\section{Dilution and the redeposition of dissolved resist}

A phenolic resist dissolves in aqueous tetramethylammonium hydroxide (TMAH) as phenolate. Its neutral form can return to the solid. The problems below find the concentration of the neutral form, follow it through dilution with pure water, and turn it into a condition for precipitation.

\paragraph{Conventions.} All concentrations are molar, and activities are replaced by concentrations divided by 1 mol/L. The temperature is constant. The symbol $c_a$ denotes the total concentration of dissolved acid sites, neutral and ionised together, and $c_b$ the total concentration of the fully dissociated strong base, both before dilution. Base is in excess, $\Delta=c_b-c_a>0$. The dilution factor $D\ge 1$ is the final volume divided by the initial one, and the added water brings neither acid nor base. Further,
\begin{equation}
n=[\mathrm{HA}],\quad a=[\mathrm{A^-}],\quad w=[\mathrm{OH^-}],\quad h=[\mathrm{H^+}]=\frac{K_w}{w},\quad K=\frac{K_w}{K_a}.
\label{eq:defs}
\end{equation}
Here $K_a=ha/n$ is the acid constant of a site and $K_w=hw$ the ion product of water, so that $K$ is a concentration. Each resist molecule carries one acid site, except in Problem 4.

\subsection*{Problem 1. Neutral sites in excess base}

Find $n$ in the undiluted solution when hydrolysis is slight, and state what ``slight'' means in terms of $K$, $c_a$ and $c_b$.

\paragraph{Solution.} Dividing $K_w=hw$ by $K_a=ha/n$ gives the hydrolysis equilibrium
\begin{equation}
\frac{n\,w}{a}=K .
\label{eq:hyd}
\end{equation}
Conservation of sites gives $a=c_a-n$. Electroneutrality reads $c_b+h=w+a$, hence
\begin{equation}
w=\Delta+n+h .
\label{eq:charge}
\end{equation}
If $n\ll c_a$, $n\ll\Delta$ and $h\ll\Delta$, then $a\simeq c_a$ and $w\simeq\Delta$. Equation (\ref{eq:hyd}) becomes
\begin{equation}
n\simeq n_0=K\,\frac{c_a}{c_b-c_a}=\frac{K_w}{K_a}\,\frac{c_a}{c_b-c_a}.
\label{eq:n0}
\end{equation}
The result must agree with the premises that led to it. The two neglected ratios involving $n$ are $n_0/c_a=K/\Delta$ and $n_0/\Delta=Kc_a/\Delta^2$. Their sum is $K(\Delta+c_a)/\Delta^2=Kc_b/\Delta^2$. Hydrolysis is therefore slight when
\begin{equation}
\frac{K c_b}{\Delta^2}\ll 1 ,
\label{eq:slight}
\end{equation}
and the autoionisation of water drops out when $K_w\ll\Delta^2$.

\subsection*{Problem 2. Adding pure water}

Show that $n$ is unchanged by dilution to leading order. Then keep hydrolysis and autoionisation in full, and determine the direction in which $n$ moves.

\paragraph{Solution.} Dilution replaces $c_a$ by $c_a/D$ and $c_b$ by $c_b/D$. Equation (\ref{eq:n0}) contains the two in a ratio of first degree over first degree, so $D$ cancels. In terms of the equilibrium (\ref{eq:hyd}), phenolate and hydroxide are thinned by the same factor, and $n=Ka/w$ depends on their quotient.

For the full treatment, insert $a=c_a/D-n$ in (\ref{eq:hyd}) and solve for $n$:
\begin{equation}
n=\frac{K c_a}{D\,(w+K)} .
\label{eq:nD}
\end{equation}
Electroneutrality now reads
\begin{equation}
w-\frac{K_w}{w}=\frac{\Delta}{D}+n .
\label{eq:chargeD}
\end{equation}
Equation (\ref{eq:nD}) gives $1/D=n(w+K)/(Kc_a)$. Substituting this in (\ref{eq:chargeD}) and using $\Delta+c_a=c_b$ yields
\begin{equation}
n=\frac{K c_a\,(w-K_w/w)}{\Delta\,w+K c_b},
\qquad
\frac{n}{n_0}=\frac{1-K_w/w^2}{1+K c_b/(\Delta w)} .
\label{eq:ratio}
\end{equation}
The right side of (\ref{eq:chargeD}) is positive, so $w^2>K_w$. The numerator of the ratio then lies between 0 and 1 and the denominator exceeds 1, which proves
\begin{equation}
n<n_0\qquad\mbox{for every } D\ge 1 .
\label{eq:bound}
\end{equation}
The derivative of the first expression in (\ref{eq:ratio}) is
\begin{equation}
\frac{dn}{dw}=K c_a\,
\frac{K c_b\,(1+K_w/w^2)+2\Delta K_w/w}{(\Delta w+K c_b)^2}>0 .
\label{eq:dndw}
\end{equation}
Thus $n$ grows with $w$, and so does $1/D=n(w+K)/(Kc_a)$. Raising $D$ therefore lowers $w$, and with it $n$. With $w\simeq\Delta/D$ in the small terms, the first corrections are
\begin{equation}
\frac{n}{n_0}\simeq 1-\frac{D K c_b}{\Delta^2}-\frac{D^2K_w}{\Delta^2} .
\label{eq:first}
\end{equation}
The invariance holds as long as both corrections are small. Beyond that range, dilution reduces the neutral concentration.

\subsection*{Problem 3. The condition for precipitation}

Let $S_0$ be the concentration of neutral molecules in equilibrium with the solid resist, independent of $c_b$, and let the phenolate salt stay dissolved. Find the ratio $c_a/c_b$ that precipitation requires, and the correction to it from hydrolysis.

\paragraph{Solution.} Compute $n$ as if all the resist were in solution. Precipitation requires $n>S_0$. By (\ref{eq:bound}) this implies $n_0>S_0$. With $x=c_a/c_b<1$ and
\begin{equation}
r=\frac{S_0}{K}=\frac{S_0K_a}{K_w},
\label{eq:r}
\end{equation}
the inequality $n_0>S_0$ reads $x/(1-x)>r$. Multiplication by the positive quantity $1-x$ gives $x>r(1-x)$, or
\begin{equation}
\frac{c_a}{c_b}>x^*=\frac{r}{1+r} .
\label{eq:crit}
\end{equation}
This condition is necessary at every dilution, and $D$ does not appear in it.

To find the saturation point itself, set $n=S_0$. Then $a=c_a/D-S_0$, and (\ref{eq:hyd}) gives $w=a/r$. Electroneutrality, $w+a=c_b/D+h$, becomes $a(1+r)/r=c_b/D+h$, so that $a=x^*(c_b/D+h)$ and
\begin{equation}
\frac{c_a}{c_b}=x^*+\frac{D}{c_b}\left(S_0+x^*h\right),\qquad h=\frac{rK_w}{a} .
\label{eq:exact}
\end{equation}
A larger $c_a$ at fixed $c_b$ and $D$ means supersaturation. To see this, write electroneutrality as $w-K_w/w+(c_a/D)\,w/(w+K)=c_b/D$. The left side rises with both $w$ and $c_a$, so $w$ falls as $c_a$ rises, and (\ref{eq:nD}) then makes $n$ rise.

The added term in (\ref{eq:exact}) is positive and carries the factor $D$. When it is small compared with $x^*$, the saturation ratio lies only slightly above $x^*$.

\subsection*{Problem 4. Several acid sites on one molecule}

A molecule carries $m$ equivalent, independent sites, each with the constant $K_a$, and its solid consists of fully neutral molecules. How does the concentration $N$ of fully neutral molecules respond to dilution?

\paragraph{Solution.} The total site concentration is still $c_a/D$, so the site balances of Problem 2 are unchanged. The molecules have total concentration $c_a/(mD)$. By (\ref{eq:hyd}) a site is ionised or neutral in the ratio $w/K$. Relative to the fully neutral state, the states with $j$ ionised sites have the weight ${m\choose j}(w/K)^j$, and these weights add up to $(1+w/K)^m$. Hence
\begin{equation}
N=\frac{c_a}{mD}\left(\frac{K}{K+w}\right)^m
\simeq\frac{c_a}{m}\left(\frac{K}{\Delta}\right)^m D^{\,m-1},
\label{eq:multi}
\end{equation}
where the second form uses $w\simeq\Delta/D\gg K$. For $m=1$ it reduces to (\ref{eq:n0}), and $D$ drops out. For $m=2$ the concentration of neutral molecules grows in proportion to $D$ within this range. The concentration of neutral sites is invariant in both cases, but it measures the redeposition risk when $m=1$, where a neutral site is a neutral molecule.

\subsection*{Problem 5. A molecular-glass resist in the water rinse}

A model phenolic molecular glass with one acid site per molecule is developed in a puddle of fresh 0.26 N TMAH, which contains no resist at the start. One hydroxide per formula unit makes the normality equal to $c_b$ in mol/L. The assumed model parameters are:
\begin{itemize}
\item film thickness $d=$ 50 nm, density $\rho=$ 1.2 g/cm$^3$ and molar mass $M=$ 400 g/mol;
\item puddle height $H=$ 1 mm;
\item $K_a=$ 10⁻¹⁰ mol/L, $K_w=$ 10⁻¹⁴ mol$^2$/L$^2$ and $S_0=$ 10⁻⁶ mol/L.
\end{itemize}
The whole film dissolves. (a) Is the mixed puddle supersaturated? (b) Can uniform dilution with pure water make it so? (c) What happens if the rinse removes base but leaves the resist concentration as it is?

\paragraph{Solution.} (a) The film supplies $\rho d/M$ moles of sites per unit area, and the puddle spreads them over its height:
\begin{equation}
c_a=\frac{\rho d}{M H} .
\label{eq:load}
\end{equation}
This is 1.50 × 10⁻⁴ mol/L, so $c_a/c_b=$ 5.77 × 10⁻⁴. The hydrolysis constant is $K=$ 1.00 × 10⁻⁴ mol/L and the solubility ratio is $r=$ 0.0100, which puts the threshold at $x^*=$ 0.00990. The puddle lies below it. Its leading neutral concentration, $n_0=$ 5.77 × 10⁻⁸ mol/L, is correspondingly below $S_0$.

The margin depends on mixing. If the dissolved film were confined to a layer of height $\ell$ in which the base concentration is still $c_b$, then $c_a=\rho d/(M\ell)$, and (\ref{eq:crit}) would require
\begin{equation}
\ell<\frac{\rho d}{M x^* c_b} .
\label{eq:layer}
\end{equation}
The right side is 58.3 $\mu$m in this model. An evenly mixed layer with base concentration $c_b$ can precipitate only if it is thinner than this.

(b) Solving (\ref{eq:nD}) and (\ref{eq:chargeD}) together, with no term dropped, gives the following values.
\begin{center}
\begin{tabular}{lll}
$D$ & $n$ (mol/L) & $n/n_0$\\
\hline
1 & 5.77 × 10⁻⁸ & 0.9996\\
10 & 5.75 × 10⁻⁸ & 0.9962\\
100 & 5.56 × 10⁻⁸ & 0.9629\\
1000 & 4.17 × 10⁻⁸ & 0.7220
\end{tabular}
\end{center}
Between the first and third rows the total resist concentration falls by a factor of 100, while $n$ changes by less than one twentieth. In the last row hydrolysis has become appreciable and $n$ is lower still. Since $n_0<S_0$, the bound (\ref{eq:bound}) excludes supersaturation at every $D$. Uniform dilution cannot start redeposition in this puddle.

(c) Now hold the resist concentration at $c_a$ and lower the base concentration to $c_b'$. Equation (\ref{eq:exact}) with $D=1$, solved for the base concentration at saturation, gives
\begin{equation}
c_b'=\frac{c_a-S_0}{x^*}-\frac{rK_w}{c_a-S_0} .
\label{eq:uneven}
\end{equation}
The result is 0.0150 mol/L, a fraction 0.0579 of the original base. Below this value the solution is supersaturated, although no resist has been added. In the model, the redeposition risk of the rinse thus comes from a rise of the local ratio $c_a/c_b$. Water that thins resist and base equally leaves this ratio, and with it condition (\ref{eq:crit}), unchanged.

The factor $c_b/c_b'$ by which the rinse lowers the base concentration is varied in the figure, which shows $n$ as if all the resist stayed in solution, for an initial $c_b=$ 0.26 mol/L and $c_a=$ 1.50 × 10⁻⁴ mol/L, with $K=$ 1.00 × 10⁻⁴ mol/L and $S_0=$ 10⁻⁶ mol/L. Under uniform dilution, where this factor equals $D$, $n$ stays nearly level and below $S_0$. If only base is removed, $n$ rises and crosses $S_0$ at a factor of 17.3.

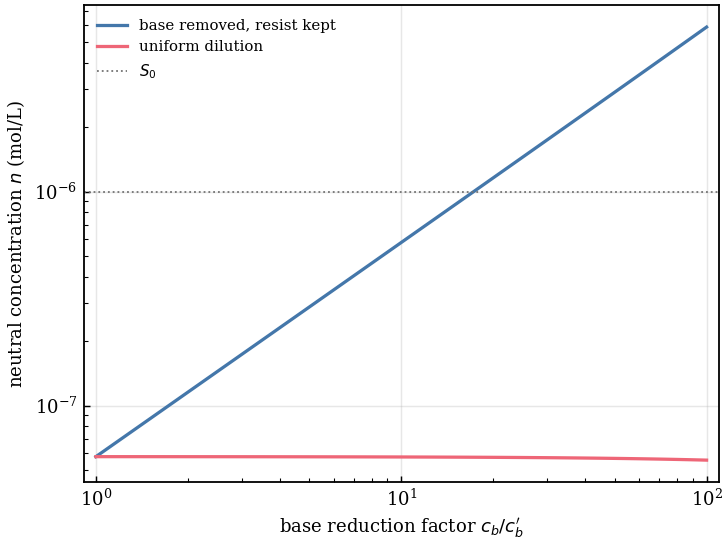

